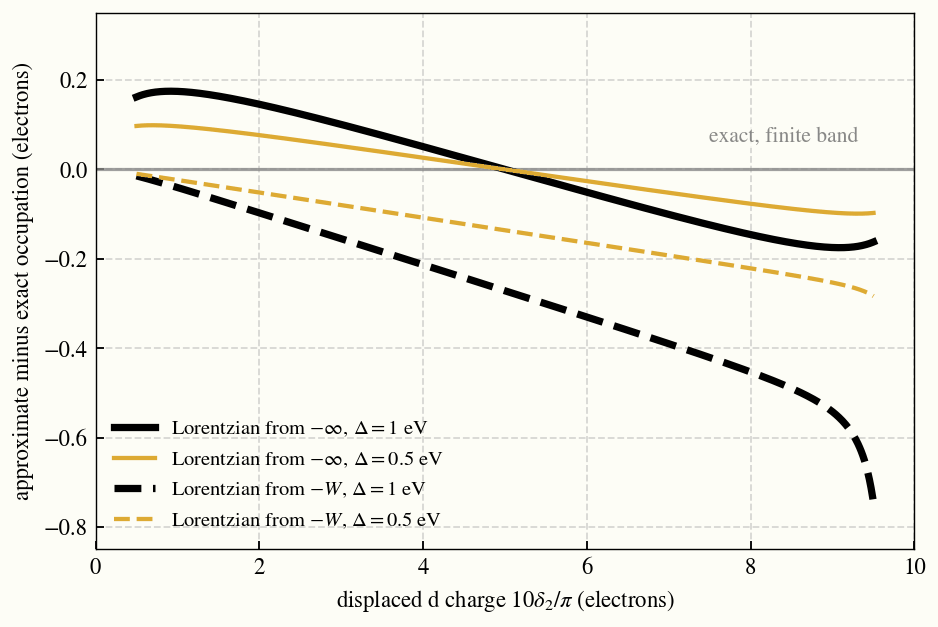

How deep is the conduction band in this calculation? The depth isn't on either axis, but one point on the black dashed curve gives it.

The model is a 3d impurity in aluminium. Its ten d states (five orbitals, two spins) mix with a band of constant density, extending $W$ below and above the Fermi level. Mixing spreads the d level into a resonance of half-width $\Delta$. The quick way to count its electrons is to treat the resonance as a Lorentzian and integrate up to the Fermi level. Starting at $-\infty$ gives exactly the horizontal coordinate, $10\delta_2/\pi$, where $\delta_2$ is the d phase shift at the Fermi level. Starting at $-W$ omits the tail below the band.

**The tail as a ruler.** The vertical gap between solid and dashed curves of one colour is therefore the omitted tail:

$$t=\frac{10}{\pi}\arctan\frac{\Delta}{D},$$

where $D$ is the height of the resonance above the band bottom.

At 5 on the horizontal axis the resonance sits at the Fermi level, so $D=W$. The solid curve is at zero there, and the black dashed curve reads $-0.27\pm0.01$. Since $\Delta\ll W$, the arctangent is nearly its argument:

$$W\approx\frac{10\,\Delta}{\pi t}=\frac{10\times1\ \text{eV}}{\pi\times0.27}=11.8\pm0.4\ \text{eV}.$$

The value put into the calculation was 11.7 eV, aluminium's Fermi energy. Repeat the reading on the yellow dashed curve, with $\Delta=0.5$ eV: the same $W$ should come out, with about twice the uncertainty, because the same reading error now falls on a smaller tail.

**Following the resonance down.** At the right-hand end, 9.5, the black curves read about $-0.16$ and $-0.75$, so $t=0.59\pm0.02$ and

$$D=\frac{1\ \text{eV}}{\tan(0.59\,\pi/10)}=5.3\pm0.2\ \text{eV}.$$

The resonance has sunk $11.8-5.3=6.5\pm0.5$ eV below the Fermi level. The phase shift gives an independent check: $\Delta\,|\cot(0.95\pi)|=6.3$ eV. The dashed curve plunges because the resonance is nearing the band bottom and more of its tail is being cut away.

**Choosing the lower limit.** Compare the distances of the two black curves from the grey line. Near the left end the cut wins: the resonance is almost empty, and the tail below the band is a large part of the little charge counted. At half filling $-\infty$ wins, because the exact resonance and the full Lorentzian are both symmetric about the Fermi level. The cut removes charge from one side without returning it inside the band. Find where the black curves lie equally far from zero, on opposite sides; that filling is where the better choice changes.

The exact zero at 5 relies on the symmetric band and constant $\Delta$; an energy-dependent $\Delta$ would shift it.